\section{Shear-lag saturation of the outermost joint strain}

A large silicon die is joined to an organic substrate by a dense array of bumps. When the temperature changes, the two plates try to expand by different amounts, and the joints are sheared. If both plates were rigid against stretching by the joints, the shear strain of a joint would grow in proportion to its distance from the centre. Real elastic compliance of the plates changes this law: the joints near the edge pull the plates towards a common length, and the strain at the edge approaches a ceiling as the array is made longer.

The array is smeared into a continuous layer of height $h$ and effective shear modulus $G$, and both plates are held flat. The shear strain at the edge of an array of half-length $L$ is then
\begin{equation}
\gamma_{\mathrm e}=\frac{\varepsilon}{kh}\tanh(kL),\qquad
k^2=\frac{G}{h}\left(\frac{1}{E_1t_1}+\frac{1}{E_2t_2}\right),
\label{eq:result}
\end{equation}
where $\varepsilon=(\alpha_2-\alpha_1)\Delta T$ is the free thermal mismatch. For $kL\to\infty$ it tends to $\varepsilon/(kh)$, which does not contain $L$. This page derives the result twice, lists the premises of each derivation, and then applies the result to a row of separate joints.

\subsection{Geometry and conventions}

Index 1 denotes the die and index 2 the substrate. Plate $i$ has thickness $t_i$, Young's modulus $E_i$ along the $x$ axis and linear expansion coefficient $\alpha_i$. The array occupies $-L\le x\le L$. We treat a strip along $x$ that is free to contract across its width, so the stress in each plate is uniaxial. Forces and energies are taken per unit width of the strip.

The temperature is uniform, and $\Delta T$ is measured from a state in which the whole assembly is free of stress. The displacement of plate $i$ along $x$ is $u_i(x)$, measured from that state. The slip across the layer and its shear strain are
\begin{equation}
s(x)=u_2(x)-u_1(x),\qquad \gamma(x)=\frac{s(x)}{h}.
\label{eq:slip}
\end{equation}
This $\gamma$ is the engineering shear strain, so the shear stress of the layer is $\tau=G\gamma$. A positive $\varepsilon$ gives a positive strain at the right-hand edge.

The effective modulus follows from the stiffness of a single joint. Let the joints form a square array of pitch $p$, and let a cell of area $p^2$ transmit the shear force $K_{\mathrm j}s$ when the slip is $s$. The mean shear stress over the cell is $K_{\mathrm j}s/p^2$. Equating it to $Gs/h$ gives
\begin{equation}
G=\frac{K_{\mathrm j}h}{p^2}.
\label{eq:smear}
\end{equation}
The stiffness $K_{\mathrm j}$ belongs to the whole cell. It therefore includes the contribution of any underfill between the bumps.

Two plates loaded by equal and opposite forces add their compliances, so we introduce
\begin{equation}
S=\frac{1}{E_1t_1}+\frac{1}{E_2t_2},\qquad k^2=\frac{GS}{h}.
\label{eq:S}
\end{equation}
The quantity $S$ is the relative strain of the plates per unit of force per width, and $1/k$ is a length.

\subsection{First derivation: force balance}

\paragraph{Forces in the plates.} Let $N(x)$ be the tensile force per width in the die. No external force acts along $x$, so a cut through the whole assembly carries zero net force, and the substrate carries $-N(x)$. The total strain of each plate is the sum of its thermal and elastic parts:
\begin{equation}
u_1'=\alpha_1\Delta T+\frac{N}{E_1t_1},\qquad
u_2'=\alpha_2\Delta T-\frac{N}{E_2t_2}.
\label{eq:strains}
\end{equation}
Subtracting the first relation from the second gives
\begin{equation}
h\gamma'=s'=\varepsilon-SN.
\label{eq:compat}
\end{equation}
The shear strain thus grows along $x$ at a rate set by the part of the thermal mismatch that the plate forces have not yet cancelled.

\paragraph{Balance of a short element.} Where the substrate has moved further to the right than the die, the layer pulls the die to the right with traction $\tau$. The forces on a die element of length $dx$ add up to $N(x+dx)-N(x)+\tau\,dx=0$. Hence
\begin{equation}
N'=-G\gamma .
\label{eq:balance}
\end{equation}
Differentiating \eqref{eq:compat} and inserting \eqref{eq:balance} yields
\begin{equation}
\gamma''=-\frac{S}{h}N'=\frac{GS}{h}\gamma=k^2\gamma .
\label{eq:ode}
\end{equation}

\paragraph{End conditions.} The plates carry no axial force at the ends of the array, so $N(\pm L)=0$. By \eqref{eq:compat} this means $\gamma'(\pm L)=\varepsilon/h$. The general solution of \eqref{eq:ode} is $\gamma=A\sinh kx+B\cosh kx$, with derivative $k(A\cosh kx+B\sinh kx)$. The derivative has equal values at the two ends, so $B\sinh kL=0$ and therefore $B=0$. The remaining condition gives $A=\varepsilon/(kh\cosh kL)$, and the profile is
\begin{equation}
\gamma(x)=\frac{\varepsilon}{kh}\,\frac{\sinh kx}{\cosh kL}.
\label{eq:profile}
\end{equation}
At $x=L$ this is the edge strain in \eqref{eq:result}.

\paragraph{Why the strain saturates.} Inserting \eqref{eq:profile} into \eqref{eq:compat} gives the force in the die:
\begin{equation}
N(x)=\frac{\varepsilon}{S}\left(1-\frac{\cosh kx}{\cosh kL}\right).
\label{eq:force}
\end{equation}
At the centre of a long array the force tends to $\varepsilon/S$. There the elastic strains cancel the thermal mismatch, the two plates have the same total strain, and no further slip accumulates. At a fixed distance $d$ from the edge, \eqref{eq:profile} tends to $(\varepsilon/kh)\,e^{-kd}$ as $L\to\infty$. Extra length then adds interior in which the plates already stretch together, and the edge strain tends to $\varepsilon/(kh)$.

\subsection{Second derivation: minimum of the energy}

This route uses no balance of forces and solves no differential equation. It writes the elastic free energy at fixed temperature, expands the slip in modes, and minimises with respect to each amplitude.

\paragraph{Energy of the slip.} The elastic strains of the plates are $a_1=u_1'-\alpha_1\Delta T$ and $a_2=u_2'-\alpha_2\Delta T$. With the shear energy of the layer, the energy per width is
\begin{equation}
W=\int_{-L}^{L}\left[\frac{E_1t_1}{2}a_1^2+\frac{E_2t_2}{2}a_2^2+\frac{G}{2h}s^2\right]dx .
\label{eq:energy}
\end{equation}
For a prescribed slip $s(x)$ the difference $a_2-a_1=s'-\varepsilon$ is fixed at each $x$, while $a_1$ is still free. We minimise over $a_1$ first. Write $K_i=E_it_i$ and $D=s'-\varepsilon$. The minimum of $\tfrac12K_1a_1^2+\tfrac12K_2(a_1+D)^2$ lies at $a_1=-K_2D/(K_1+K_2)$, and its value is
\begin{equation}
\frac12\,\frac{K_1K_2}{K_1+K_2}\,D^2=\frac{D^2}{2S}.
\label{eq:plates}
\end{equation}
Since $G/h=k^2/S$, the energy becomes a functional of the slip alone:
\begin{equation}
W[s]=\frac{1}{2S}\int_{-L}^{L}\left[(s'-\varepsilon)^2+k^2s^2\right]dx .
\label{eq:functional}
\end{equation}

\paragraph{Modes.} The functional is strictly convex, so it has a single minimiser. Replacing $s(x)$ by $-s(-x)$ leaves $W$ unchanged, so the minimiser is odd and $s'$ is even. The functions $\cos q_nx$ with
\begin{equation}
q_n=\left(n+\tfrac12\right)\frac{\pi}{L},\qquad n=0,1,2,\dots
\label{eq:q}
\end{equation}
form a complete orthogonal set for even square-integrable functions on $(-L,L)$. We expand $s'$ in this set and integrate from the centre, where an odd slip vanishes:
\begin{equation}
s(x)=\sum_{n=0}^{\infty}b_n\sin q_nx .
\label{eq:modes}
\end{equation}
The sines are orthogonal too. The integrals needed are
\begin{equation}
\int_{-L}^{L}\cos^2q_nx\,dx=\int_{-L}^{L}\sin^2q_nx\,dx=L,\qquad
\int_{-L}^{L}\cos q_nx\,dx=\frac{2(-1)^n}{q_n}.
\label{eq:integrals}
\end{equation}
With them the energy separates into independent terms:
\begin{equation}
W=\frac{1}{2S}\left\{2L\varepsilon^2+\sum_{n=0}^{\infty}\left[L(q_n^2+k^2)b_n^2-4\varepsilon(-1)^nb_n\right]\right\}.
\label{eq:separated}
\end{equation}

\paragraph{Minimum and edge value.} Setting the derivative with respect to $b_n$ to zero gives
\begin{equation}
b_n=\frac{2\varepsilon(-1)^n}{L(q_n^2+k^2)} .
\label{eq:bn}
\end{equation}
The amplitudes fall off at least as fast as $1/q_n^2$, so the series for $s$ converges absolutely and uniformly, and it may be evaluated at $x=L$. There $\sin q_nL=(-1)^n$, the signs cancel, and
\begin{equation}
s(L)=\frac{2\varepsilon}{L}\sum_{n=0}^{\infty}\frac{1}{q_n^2+k^2}.
\label{eq:edgesum}
\end{equation}
The sum follows from Euler's product for the hyperbolic cosine,
\begin{equation}
\cosh z=\prod_{n=0}^{\infty}\left[1+\frac{z^2}{(n+\frac12)^2\pi^2}\right].
\label{eq:product}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\tanh z=\sum_{n=0}^{\infty}\frac{2z}{z^2+(n+\frac12)^2\pi^2}.
\label{eq:tanh}
\end{equation}
With $z=kL$, the sum in \eqref{eq:edgesum} equals $L\tanh(kL)/(2k)$. Hence $s(L)=(\varepsilon/k)\tanh(kL)$, and division by $h$ gives \eqref{eq:result} again.

\paragraph{Saturation from the modes.} The wave numbers $q_n$ are spaced by $\pi/L$. For $L\to\infty$ the sum in \eqref{eq:edgesum} becomes an integral:
\begin{equation}
s(L)\to\frac{2\varepsilon}{\pi}\int_0^{\infty}\frac{dq}{q^2+k^2}=\frac{\varepsilon}{k}.
\label{eq:integral}
\end{equation}
A longer array has more modes per interval of $q$, but each contributes less to the edge slip in proportion to $1/L$. The two effects cancel in the limit.

\subsection{What each derivation assumes}

Both routes share the following premises.
\begin{itemize}
\item The plates stay flat, and whatever holds them flat exerts no force along $x$.
\item The axial strain of each plate is uniform through its thickness, and the stress across the strip is zero.
\item The layer carries shear alone, with the same strain through its height, and it is bonded to both plates without sliding.
\item Plates and layer are linear elastic. Their properties do not vary along $x$, and the expansion coefficients are constant over the temperature interval.
\item The joints are smeared into a continuous layer according to \eqref{eq:smear}.
\end{itemize}

The force route assumes in addition that equilibrium holds for each short element and that the shear strain can be differentiated twice. It takes the vanishing axial force at both ends as an explicit condition. It does not assume in advance that the solution is odd, because the two end conditions enforce this.

The energy route assumes in addition that stable equilibrium is the minimum of the elastic free energy at fixed temperature. It admits each slip of finite energy. The free ends enter through the absence of any work term for end forces in \eqref{eq:energy}, and no value of $s'$ is prescribed there. The separation into independent modes uses the uniformity of $S$ and $k$: if they varied along $x$, products of different modes would survive the integration.

\subsection{Reading the result}

\paragraph{Short and long arrays.} For $kL\to0$ the ratio $\tanh(kL)/(kL)$ tends to 1, and the edge strain approaches the rigid-plate value $\varepsilon L/h$. For $kL\to\infty$ it approaches
\begin{equation}
\gamma_\infty=\frac{\varepsilon}{kh}=\frac{\varepsilon}{\sqrt{GhS}} .
\label{eq:sat}
\end{equation}
For positive $z$, $\tanh z$ is smaller than both $z$ and 1. With $\varepsilon>0$, the edge strain at finite $L$ therefore lies below both limiting expressions.

\paragraph{How long is long.} The edge strain increases with $L$ at each finite length, so a tolerance is needed to say when growth has ended. Let the strain fall short of $\gamma_\infty$ by the fraction $\delta$. Solving $\tanh(kL)=1-\delta$ gives
\begin{equation}
L_\delta=\frac{1}{2k}\ln\frac{2-\delta}{\delta}.
\label{eq:Ldelta}
\end{equation}

\paragraph{Joint height.} At fixed $G$, doubling $h$ halves the rigid-plate strain but lowers $\gamma_\infty$ by the factor $\sqrt2$. The difference arises because a taller layer is also more compliant, so $1/k$ grows and slip accumulates over a longer distance.

\subsection{From the smeared edge to the last joint}

The outermost joint sits half a pitch inside the edge of the smeared layer. Its strain can be found without smearing. Take a row of width $p$ with $2m+1$ joints at $x_j=jp$, where $j=-m,\dots,m$, and set $L=(m+\tfrac12)p$. Let $F_{j+1/2}$ be the tensile force in the die between joints $j$ and $j+1$. Compatibility of a segment and balance of a joint read
\begin{equation}
s_{j+1}-s_j=p\varepsilon-SF_{j+1/2},\qquad
F_{j+1/2}-F_{j-1/2}=-K_{\mathrm j}s_j .
\label{eq:chain}
\end{equation}
Eliminating the forces, and using $K_{\mathrm j}S=(kp)^2$ from \eqref{eq:smear} and \eqref{eq:S}, gives
\begin{equation}
s_{j+1}-2s_j+s_{j-1}=(kp)^2s_j .
\label{eq:recursion}
\end{equation}
The odd solution is $s_j=A\sinh\kappa j$ with $2\cosh\kappa-2=(kp)^2$, that is,
\begin{equation}
\sinh\frac{\kappa}{2}=\frac{kp}{2}.
\label{eq:kappa}
\end{equation}
Beyond the last joint the force is zero. The first relation of \eqref{eq:chain} then defines an auxiliary value $s_{m+1}=s_m+p\varepsilon$, which extends \eqref{eq:recursion} to $j=m$. This fixes $A=\varepsilon/[k\cosh\kappa(m+\tfrac12)]$, and the strain of the outermost joint is
\begin{equation}
\gamma_m=\frac{\varepsilon}{kh}\,\frac{\sinh\kappa m}{\cosh\kappa(m+\frac12)}
\;\longrightarrow\;\gamma_\infty e^{-\kappa/2}\quad(m\to\infty).
\label{eq:last}
\end{equation}
Separate joints saturate as well. Their ceiling lies below the smeared edge value by the factor $e^{-\kappa/2}$. For $p\to0$ at fixed $k$ and $L$, $\kappa/p$ tends to $k$, and $\gamma_m$ tends to the edge strain in \eqref{eq:result}.

\subsection{Worked example}

Consider a (001) silicon die with its joint rows along $[110]$. Uniaxial stress $\sigma$ along this direction has the cubic-axis components $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\sigma/2$, where the indices refer to the cube axes. Projecting the resulting strain onto $[110]$ gives
\begin{equation}
\frac{1}{E_1}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}} .
\label{eq:young}
\end{equation}
The compiled values $C_{11}=$ 165.64~GPa, $C_{12}=$ 63.94~GPa and $C_{44}=$ 79.51~GPa (Oses 2018) yield $E_1=$ 169~GPa. The expansion coefficient of silicon is 2.6~ppm/K at 293~K (compiled value, Kaye and Laby Online), and it is held constant here.

The substrate is a model plate with an assumed modulus of 25~GPa and an assumed expansion coefficient of 15~ppm/K. Each joint cell has an assumed shear stiffness of 200~N/mm. The given dimensions are $t_1=$ 0.1~mm, $t_2=$ 0.3~mm, $h=$ 0.06~mm and $p=$ 0.16~mm, and the assembly is heated by 80~K. The numbers below are results of this model.

\begin{enumerate}
\item Equation \eqref{eq:smear} gives an effective modulus $G=$ 0.469~GPa.
\item Equation \eqref{eq:S} gives the length $1/k=$ 0.815~mm.
\item The free mismatch is $\varepsilon=$ 0.0992\,\%, and \eqref{eq:sat} gives the smeared ceiling $\gamma_\infty=$ 1.35\,\%.
\item The ceiling for the last separate joint is 1.22\,\%.
\item For $\delta=$ 0.01, \eqref{eq:Ldelta} gives $L_\delta=$ 2.16~mm.
\end{enumerate}

A row of 125 joints has a half-length of 10~mm, which exceeds $L_\delta$. The table compares it with shorter rows. Strains are in per cent.

\begin{center}
\begin{tabular}{rrrrr}
$m$ & $L$ (mm) & rigid plates, $\varepsilon L/h$ & smeared edge, $\gamma_{\mathrm e}$ & last joint, $\gamma_m$ \\
\hline
1 & 0.240 & 0.397 & 0.386 & 0.255 \\
3 & 0.560 & 0.926 & 0.803 & 0.674 \\
6 & 1.04 & 1.72 & 1.15 & 1.03 \\
12 & 2 & 3.31 & 1.33 & 1.20 \\
62 & 10 & 16.5 & 1.35 & 1.22 \\
\end{tabular}
\end{center}

The rigid-plate column grows in proportion to $L$, while the other two columns approach their ceilings. If the moduli and expansion coefficients do not change with temperature over the range covered, a temperature swing of the same size produces a strain range equal to the tabulated strain. If the fatigue life of the last joint is a function of its strain range alone, that life also approaches a limit as the die is made longer.

Rigid plates, the smeared edge and the last separate joint are compared in the figure as the half-length $L$ varies, with the materials, $t_1$, $t_2$, $h=$ 0.06~mm, $p=$ 0.16~mm and the heating of 80~K held fixed. The rigid-plate line crosses the ceiling $\gamma_\infty$ at $L=1/k=$ 0.815~mm, and around this length the smeared edge strain bends away from the line towards the ceiling. The points for the last joint lie below the smeared curve and level off as well.

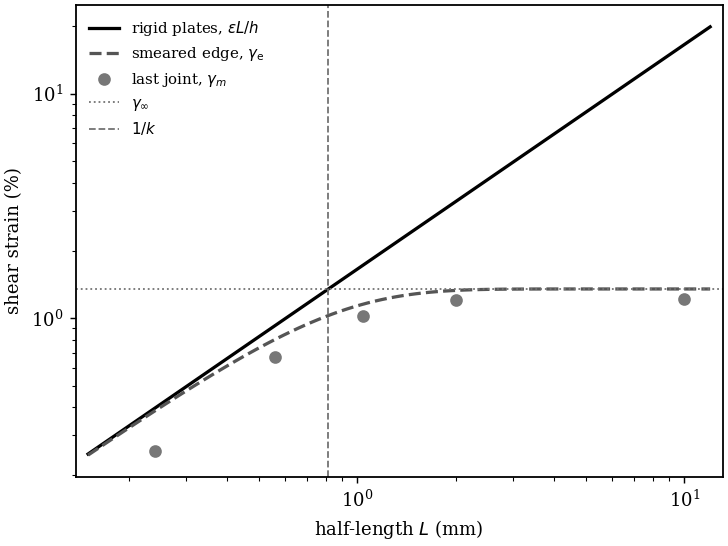

